\section*{Question: Can I reuse the trench error function for ions entering a round hole?}

I am modelling the etch of a round oxide contact hole of depth $L$, diameter $d$ and aspect ratio $A=L/d=15$ with 500 eV Ar$^+$ ions. The ions come down vertically, apart from a thermal sideways velocity. Of those that enter on the axis, what fraction reaches the bottom without touching the wall? For a trench I get an error function. A vertical cut through the hole looks the same as a cut through the trench, so can I use the same formula?

\section*{Answer}

No: the trench formula overcounts the ions that reach the floor of a round hole. The wrong attempt and the mended derivation below share these premises.

\begin{itemize}
\item The hole is a straight vertical cylinder of radius $R=d/2$.
\item There are no collisions and no electric fields inside it, so the paths are straight. An ion that touches the wall counts as lost.
\item Every ion has the same vertical energy $E=mv_z^2/2=eV$, where $m$ is its mass, $e$ its charge and $V$ the accelerating voltage.
\item The transverse velocities $v_x$ and $v_y$ are independent and Maxwellian, each with zero mean and variance $kT_i/m$, where $k$ is Boltzmann's constant. I take an assumed $kT_i=0.5$ eV, so the numbers belong to this model.
\end{itemize}

Since all ions share one $v_z$, weighting by flux leaves the transverse distribution unchanged. The flight to the depth $L$ lasts $L/v_z$ and produces the sideways displacements $x=v_xL/v_z$ and $y=v_yL/v_z$. Each has the Gaussian density
\begin{equation}\label{eq:g}
g(x)=\frac{1}{\sqrt{2\pi}\,\sigma}\exp\left(-\frac{x^2}{2\sigma^2}\right),
\qquad
\sigma^2=\frac{kT_i}{m}\,\frac{L^2}{v_z^2}=\frac{L^2kT_i}{2E}.
\end{equation}
The mass has cancelled. Define the dimensionless parameter
\begin{equation}\label{eq:s}
s=\frac{R^2}{2\sigma^2}=\frac{1}{4}\frac{eV}{A^2kT_i}.
\end{equation}
For your hole, $\sigma/R=0.671$ and $s=1.11$.

\subsection*{The wrong attempt}

\textbf{This attempt is wrong, and so is its answer.} Cut the hole along its axis in the $xz$ plane. The walls stand at $x=\pm R$, so declare that an ion starting on the axis reaches the floor when
\begin{equation}\label{eq:bad}
|x|<R \qquad \text{(wrong for a round hole)}.
\end{equation}
Integrating the density \eqref{eq:g} over this interval, with the substitution $u=x/(\sqrt2\,\sigma)$, gives
\begin{equation}\label{eq:wrong}
P_{\mathrm{wrong}}=\int_{-R}^{R}g(x)\,dx
=\frac{2}{\sqrt\pi}\int_0^{\sqrt s}e^{-u^2}\,du
=\operatorname{erf}\sqrt s .
\end{equation}
The wrong answer is $P_{\mathrm{wrong}}=0.864$. It tends to 1 for a cold beam and to 0 for an infinitely deep hole, so these two limits do not expose it.

\subsection*{The symptom}

Compare with a square hole of side $d$ and the same depth. There an ion must satisfy both $|x|<R$ and $|y|<R$. The two displacements are independent, so the probabilities multiply:
\begin{equation}\label{eq:square}
P_{\mathrm{square}}=\left(\operatorname{erf}\sqrt s\right)^2=0.746.
\end{equation}
The round hole fits inside this square hole, and every path that clears the round wall clears the square one too. The round hole therefore cannot pass more ions than the square hole. Yet the attempt gives it 0.864 against 0.746. Because $0<\operatorname{erf}\sqrt s<1$, this contradiction arises at every finite positive $s$.

The deep-hole limit shows a second symptom. The joint density $g(x)g(y)$ has its maximum $1/(2\pi\sigma^2)$ on the axis, and the floor has the area $\pi R^2$. The true fraction $P$ must then obey
\begin{equation}\label{eq:bound}
P\le\frac{\pi R^2}{2\pi\sigma^2}=s\propto\frac{1}{A^2}.
\end{equation}
For small $s$, however, \eqref{eq:wrong} behaves as $2\sqrt{s/\pi}\propto1/A$, which breaks this bound once the hole is deep enough. One power of $1/A$ is missing because one transverse direction has been left unconstrained.

\subsection*{The faulty line}

The fault is the condition \eqref{eq:bad}; the integral after it is done correctly. That condition accepts any value of $y$, so it describes an infinitely long trench of width $d$. An ion with $x=y=3R/4$ satisfies it, although its distance from the axis is $3\sqrt2\,R/4>R$ and it has met the round wall on the way down. The vertical cut hides the motion perpendicular to the cut.

\subsection*{The mended derivation}

The distance from the axis grows linearly with depth, so an ion clears the wall when it is still inside the circle at the floor:
\begin{equation}\label{eq:good}
\rho^2=x^2+y^2<R^2 .
\end{equation}
The joint density depends on $\rho$ alone. In polar coordinates the area element is $2\pi\rho\,d\rho$, and
\begin{equation}\label{eq:polar}
P=\int_0^R\frac{1}{2\pi\sigma^2}\,e^{-\rho^2/2\sigma^2}\,2\pi\rho\,d\rho
=1-e^{-R^2/2\sigma^2}.
\end{equation}
Inserting \eqref{eq:s} gives the result, valid under the four premises above:
\begin{equation}\label{eq:result}
\boxed{P=1-\exp\left(-\frac{1}{4}\frac{eV}{A^2kT_i}\right)}
\end{equation}
In terms of energy, an ion gets through when its transverse kinetic energy is below $E(R/L)^2$, which here is 0.556 eV. For your hole, $P=0.671$.

Both symptoms are gone. The value lies below the 0.746 of the enclosing square, and above the $(\operatorname{erf}\sqrt{s/2})^2=0.501$ of the square inscribed in the circle. Also $1-e^{-s}\le s$, with $P/s\to1$ for a deep hole, in agreement with \eqref{eq:bound}.

Now let a uniform flux of such ions cover the whole mouth. An ion entering at the transverse position $\mathbf r$ lands at the floor centre if its displacement is $-\mathbf r$, and that straight path stays inside the cylinder. Summing over $|\mathbf r|<R$ repeats the integral \eqref{eq:polar}. Thus $P$ is also the direct flux density at the centre of the floor divided by the incident flux density.

The fraction of all entering ions that lands directly is a different quantity. For a displacement $\rho=td$ with $0\le t\le1$, the successful entry points fill the overlap of two discs of radius $R$ whose centres are $\rho$ apart. This overlap is the fraction $(2/\pi)(\arccos t-t\sqrt{1-t^2})$ of the mouth, and it vanishes for $t>1$. The variable $t$ has the density $8st\,e^{-4st^2}$, so an integration by parts gives the mouth average
\begin{equation}\label{eq:mean}
\bar P=1-\frac4\pi\int_0^1\sqrt{1-t^2}\,e^{-4st^2}\,dt=0.499,
\end{equation}
which is smaller than the on-axis value for your hole.

\subsection*{The size of the error}

At $A=15$ the attempt gives 0.864 instead of 0.671. It is too high by 0.193, or 29\% of the correct value. Of this excess, 0.118 comes from ions with $|x|<R$ but $|y|>R$, and 0.076 from ions in the corners between the square and the circle. The fraction of on-axis ions that hits the wall is 0.329 rather than 0.136, so the attempt underestimates it by a factor of 2.42.

At the same energy and assumed temperature, the error varies with aspect ratio as follows.

\begin{center}
\begin{tabular}{ccccc}
$A$ & $s$ & $P_{\mathrm{wrong}}$ & $P$ & $P_{\mathrm{wrong}}/P$ \\
\hline
10 & 2.50 & 0.975 & 0.918 & 1.06 \\
15 & 1.11 & 0.864 & 0.671 & 1.29 \\
30 & 0.278 & 0.544 & 0.243 & 2.24 \\
60 & 0.0694 & 0.291 & 0.067 & 4.33
\end{tabular}
\end{center}

Since $s$ contains the product $A^2T_i$, quadrupling the assumed temperature at $A=15$ gives the fractions listed for $A=30$.

To locate the largest absolute error, put $u=\sqrt s$ and differentiate:
\begin{equation}\label{eq:max}
\frac{d}{du}\left(\operatorname{erf}u-1+e^{-u^2}\right)
=2e^{-u^2}\left(\frac{1}{\sqrt\pi}-u\right).
\end{equation}
The difference peaks at $s=1/\pi$, where it equals 0.302; in this model that is $A=28.0$. For deeper holes the difference shrinks, but the ratio $P_{\mathrm{wrong}}/P$ approaches $2/\sqrt{\pi s}=4\sqrt{kT_i/(\pi eV)}\,A$ and so grows in proportion to the aspect ratio.

The plot below shows $P_{\mathrm{wrong}}$ and $P$ against the aspect ratio on logarithmic axes, together with the fractions for the enclosing and inscribed squares, at $E=500$ eV and the assumed $kT_i=0.5$ eV. All four curves approach 1 for a shallow hole, but the round-hole result stays between those of the two squares, while the trench formula lies above both. For deep holes the trench formula falls only as $1/A$ and the other three fall as $1/A^2$, so the factor by which it overcounts keeps growing.

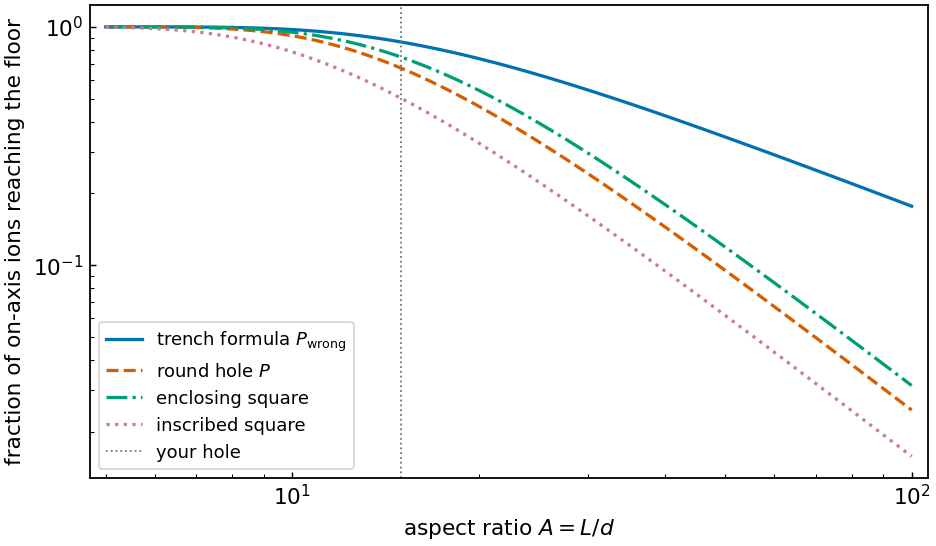

